# Which exchange and Zeeman difference are behind my CZ pulse, and how do I remove the leftover spin swap?

## Question

I am working through a model of two hole spin qubits in germanium. Each hole is a pseudospin ½, both are quantised along the same axis $z$, and the exchange between them is isotropic. A square pulse switches the exchange to a constant value $J$ for a duration $t$. During the pulse the Zeeman energies of the two qubits differ by a constant $D$. I know neither $J$ nor $D$.

The readings below are made up for this exercise and rounded as data are. All errors are independent standard uncertainties, and the durations I set are exact.

**Swap scan.** I prepare $|{\uparrow\downarrow}\rangle$, apply the pulse and record the probability of finding $|{\downarrow\uparrow}\rangle$. It starts at zero and comes back to zero for the first three times at these durations:

| Return | Duration (ns) |
|---|---|
| 1 | 4.9 |
| 2 | 9.8 |
| 3 | 14.8 |

Each has an error of 0.05 ns. Between the returns the probability peaks at 0.03 ± 0.005.

**Phase scan.** I prepare qubit 2 in an equal superposition and read the phase of its $\downarrow$ amplitude relative to its $\uparrow$ amplitude after the pulse. I do this with qubit 1 initially up, then with qubit 1 initially down, and subtract the second phase from the first. The difference $\Phi$ is known up to full turns:

| Duration (ns) | $\Phi$ (degrees) |
|---|---|
| 5 | 65 |
| 10 | 130 |
| 15 | 194 |

Each phase has an error of 2°.

If I choose the duration that makes $\Phi$ half a turn, the antiparallel spins still swap a little. What are $J$ and $D$, how do my errors carry through, and what is the smallest change of exchange that gives a CZ with no swap, if $\Phi$ is to advance by half a turn without extra full turns?

## Answer

The returns give the total splitting of the antiparallel states, and the phases give $J$. Together they fix $D$. From $D$ follow the possible pulses for a CZ with no swap, and comparing them with your present $J$ shows which needs the smallest change of exchange.

### 1. What the two scans measure

Call the qubit with the larger Zeeman energy qubit 1, so that $D>0$. With $\bar E$ the mean Zeeman energy and dimensionless spin operators, the Hamiltonian during the pulse is

$$H=\bar E\,(S_{1z}+S_{2z})+\frac D2\,(S_{1z}-S_{2z})+J\left(\mathbf S_1\cdot\mathbf S_2-\frac14\right).$$

The parallel states have energies $\pm\bar E$, with no exchange shift. In the basis $|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle$ the remaining block is

$$H_{\rm a}=-\frac J2+\frac12\begin{pmatrix}D&J\\J&-D\end{pmatrix}.$$

Its two levels are separated by $\Omega=\sqrt{D^2+J^2}$. The traceless matrix squares to $\Omega^2/4$ times the identity, so the exponential series sums to

$$U_{\rm a}=e^{iJt/2\hbar}\left[\cos\theta-\frac{i}{\Omega}\begin{pmatrix}D&J\\J&-D\end{pmatrix}\sin\theta\right],\qquad \theta=\frac{\Omega t}{2\hbar}.$$

**Swap scan.** The off-diagonal element gives the swap probability

$$P=\frac{J^2}{\Omega^2}\sin^2\frac{\Omega t}{2\hbar}.$$

It returns to zero at $t_k=k\,h/\Omega$ and peaks at $J^2/\Omega^2$.

**Phase scan.** With qubit 1 initially up, $|{\downarrow\downarrow}\rangle$ stays empty. The coherence of qubit 2 therefore comes from the pair $|{\uparrow\uparrow}\rangle,|{\uparrow\downarrow}\rangle$ alone, even when part of the state has swapped. With qubit 1 initially down, it comes from $|{\downarrow\uparrow}\rangle,|{\downarrow\downarrow}\rangle$ by the same argument. Writing $\varphi$ for the phases of the diagonal elements of the evolution, your difference is

$$\Phi=\varphi_{\uparrow\downarrow}+\varphi_{\downarrow\uparrow}-\varphi_{\uparrow\uparrow}-\varphi_{\downarrow\downarrow}.$$

The two parallel phases cancel each other. The product of the two antiparallel diagonal elements is

$$e^{iJt/\hbar}\left(\cos^2\theta+\frac{D^2}{\Omega^2}\sin^2\theta\right).$$

The bracket is positive, so

$$\Phi=\frac{Jt}{\hbar}\quad\text{up to full turns, at every duration.}$$

The phase readings thus need not be taken at a return of the swap scan.

### 2. The splitting from the returns

Let $\tau=h/\Omega$. The model says $t_k=k\tau$, and the three errors are equal. Minimising $\sum_k(t_k-k\tau)^2$ gives

$$\tau=\frac{t_1+2t_2+3t_3}{14},\qquad \sigma_\tau=\frac{\sigma_t}{\sqrt{14}},$$

where $14=1+4+9$. Since $\Omega=h/\tau$, the relative errors of $\Omega$ and $\tau$ are equal to first order.

Your data give $\tau$ = 4.921 ± 0.013 ns, and hence $\Omega/h$ = 203.2 ± 0.6 MHz. All three returns lie within one standard error of the fitted line.

### 3. The exchange from the phases

With $\Phi_i$ in radians and $t_i$ now the durations of the phase scan, a least-squares line through the origin gives

$$\frac Jh=\frac{\sum_i t_i\Phi_i}{2\pi\sum_i t_i^2},\qquad \frac{\sigma_J}{h}=\frac{\sigma_\Phi}{2\pi\sqrt{\sum_i t_i^2}}.$$

Taking the phases as listed, with no added turns, yields $J/h$ = 36.0 ± 0.3 MHz.

**Are there missing turns?** Your durations are whole multiples of 5 ns. Adding one turn per 5 ns changes $J/h$ by 200 MHz and leaves all three listed phases as they are. The swap scan decides between these candidates:

- Because $\Omega^2=D^2+J^2$, the size of $J$ cannot exceed $\Omega$. This removes every candidate except the one above and $J/h$ = -164.0 MHz.
- That second candidate would give a peak swap probability of 0.65. You recorded 0.03 ± 0.005, so it is ruled out.

The exchange is therefore positive in the convention of $H$.

**A cross-check.** The peak height gives its own estimate, $|J|=\Omega\sqrt{P_{\max}}$. To first order its error is

$$\sigma^2=\left(\frac{\Omega\,\sigma_P}{2\sqrt{P_{\max}}}\right)^2+P_{\max}\,\sigma_\Omega^2.$$

This amounts to 35 ± 3 MHz after division by $h$. It agrees with the phase result within its error, but that error is the larger of the two. I therefore use the peak to select the branch and the phases to set the value.

### 4. The Zeeman difference and its error

Now $D=\sqrt{\Omega^2-J^2}$. Differentiating,

$$\delta D=\frac{\Omega\,\delta\Omega-J\,\delta J}{D},\qquad \sigma_D=\frac{\sqrt{\Omega^2\sigma_\Omega^2+J^2\sigma_J^2}}{D}.$$

The result is $D/h$ = 200.0 ± 0.6 MHz. The term from the return times is the larger one under the root.

The errors of $D$ and $J$ are not independent, because $\delta J$ appears in $\delta D$ with a minus sign. Any further quantity that contains both should be traced back to $\delta\Omega$ and $\delta J$, which come from separate readings.

### 5. The condition for a clean CZ

Local $z$-phases add a term for qubit 1 and a term for qubit 2 to each $\varphi$. Such terms cancel in $\Phi$ and leave the swap probability unchanged. A CZ, $\mathrm{diag}(1,1,1,-1)$, has $\Phi=\pi$ up to full turns and no swap. The pulse must therefore satisfy two conditions:

$$\frac{Jt}{\hbar}=\pi\ \text{(up to full turns)},\qquad \frac{\Omega t}{2\hbar}=n\pi .$$

Take $Jt=\pi\hbar$. Then $\Omega=2nJ$, and inserting $\Omega^2=D^2+J^2$ gives

$$\boxed{J_n=\frac{D}{\sqrt{4n^2-1}},\qquad t_n=\frac{h}{2J_n}=\frac{h\sqrt{4n^2-1}}{2D},\qquad n=1,2,3,\dots}$$

These conditions are also sufficient. Let $s=(-1)^n$ and $\alpha=\bar Et/\hbar$. The evolution is then $\mathrm{diag}(e^{-i\alpha},is,is,e^{i\alpha})$. Applying the local rotation $\exp[i\beta(S_{1z}+S_{2z})]$ with $\beta=\alpha+s\pi/2$ turns it into

$$is\,\mathrm{diag}(1,1,1,-1),$$

which is a CZ times a global phase.

At fixed $D$ the shortest pulse is $n=1$, with $J=D/\sqrt3$. Extra full turns of $\Phi$ do not beat it: for $Jt=k\pi\hbar$ with odd $k$, the duration is $\pi\hbar\sqrt{4n^2-k^2}/D$, and $4n^2-k^2=(2n-k)(2n+k)\ge3$.

### 6. Why your present pulse still swaps

For a clean CZ with $Jt=\pi\hbar$, $\Omega/2J$ is a whole number. Yours is

$$\nu=\frac{\Omega}{2J},\qquad \frac{\sigma_\nu}{\nu}=\sqrt{\left(\frac{\sigma_\Omega}{\Omega}\right)^2+\left(\frac{\sigma_J}{J}\right)^2},$$

which comes to $\nu$ = 2.82 ± 0.02. The nearest whole number is 3, and the gap to it is more than five standard errors, so the mismatch is not explained by your stated errors.

Your half-turn duration is $h/2J$ = 13.9 ns. There the swap probability is $(J/\Omega)^2\sin^2(\pi\nu)$ = 0.0088. This is the leftover swap in your question.

### 7. The retuned pulse

Suppose that $D$ keeps its value when you change the exchange. The neighbouring solutions with $Jt=\pi\hbar$ are then:

| $n$ | $J_n/h$ (MHz) | $t_n$ (ns) |
|---|---|---|
| 2 | 51.6 | 9.7 |
| 3 | 33.8 | 14.8 |
| 4 | 25.2 | 19.8 |

The values of $J_n$ fall as $n$ grows, and $n=3$ lies closest to your present exchange. It is therefore the smallest change among pulses with $Jt=\pi\hbar$. Both $J_3$ and $t_3$ inherit the relative error of $D$:

- $J_3/h$ = 33.8 ± 0.1 MHz
- $t_3$ = 14.79 ± 0.04 ns

The required reduction is $\Delta=J-D/\sqrt{35}$. Substituting $\delta D$ from section 4,

$$\delta\Delta=\left(1+\frac{J}{\sqrt{35}\,D}\right)\delta J-\frac{\Omega}{\sqrt{35}\,D}\,\delta\Omega .$$

Adding the two independent parts in quadrature gives $\Delta/h$ = 2.2 ± 0.3 MHz. **Lower the exchange by this amount and set the duration to $t_3$.**

The plot below shows the swap probability against the exchange when the duration always follows the half-turn condition $t=h/2J$, with $D/h$ held at 200.0 MHz. The zeros are the clean CZ pulses with $n=4$, 3 and 2, from left to right. Your present exchange lies just above the middle one, so a small reduction removes the swap.

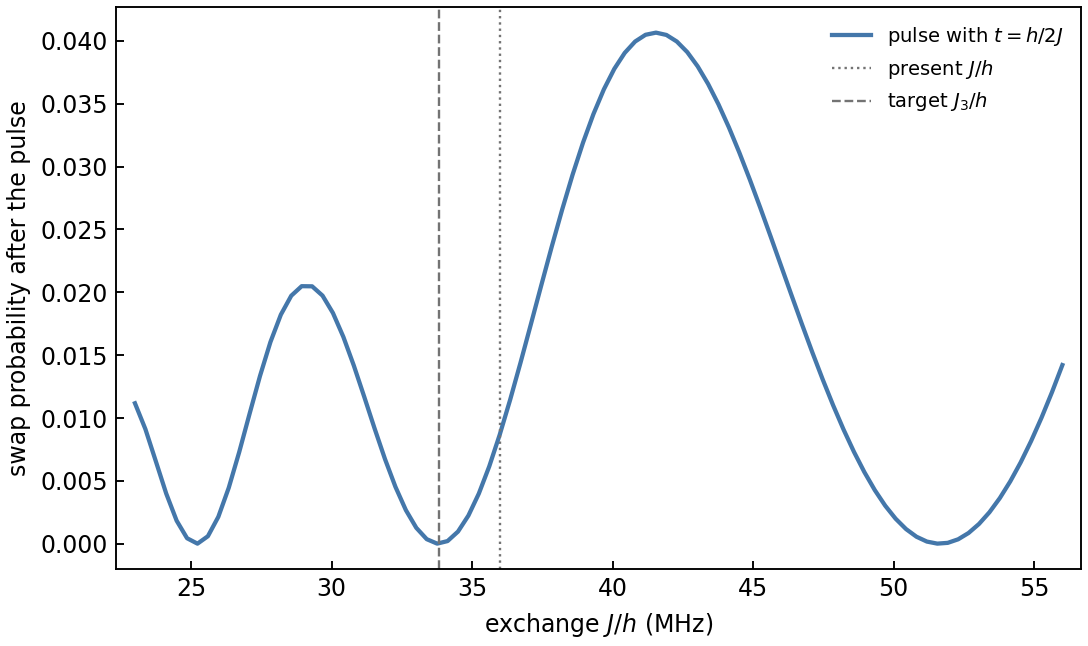

### 8. What your data errors do to the new gate

Assume you carry out the estimated reduction and the estimated duration exactly. An estimate is the true value plus its error. After the reduction, the true exchange is therefore $J_3-\delta J$, where $J_3$ is the estimated target.

**Error of the conditional phase.** The duration was chosen so that $J_3t_3=\pi\hbar$. The phase is then

$$\Phi=\pi\left(1-\frac{\delta J}{J_3}\right),$$

with a standard error of 1.6°. An error in $D$ changes the target and the duration together and drops out of this first-order phase error.

**Leftover swap.** The true splitting differs from the intended $\Omega_3=6J_3$ by

$$\delta\Omega_3=-\frac{D\,\delta D+J_3\,\delta J}{\Omega_3}=-\frac{\Omega\,\delta\Omega-(J-J_3)\,\delta J}{\Omega_3}.$$

The second form uses $\delta D$ from section 4, and the errors of $J$ largely cancel because $J$ and $J_3$ are close. Near the synchronised point, $\sin^2\theta\approx(3\pi\,\delta\Omega_3/\Omega_3)^2$ and $J_3^2/\Omega_3^2=1/36$. To leading order the mean swap probability is

$$\langle P\rangle=\frac{\pi^2}{4}\,\frac{\Omega^2\sigma_\Omega^2+(J-J_3)^2\sigma_J^2}{\Omega_3^4}.$$

For your data this is 1.8 × 10⁻⁵, less than a hundredth of the present swap probability.

The phase error comes from $\sigma_J$, so that is the quantity to improve. Repeat the three phase readings at twice the durations, with the same error of 2° each. The fit to the new readings then has half the former $\sigma_J$, and the phase error falls to 0.8°. The candidates for $J/h$ are then 100 MHz apart. This is more than a hundred times your present error, so the value from section 3 selects the right one.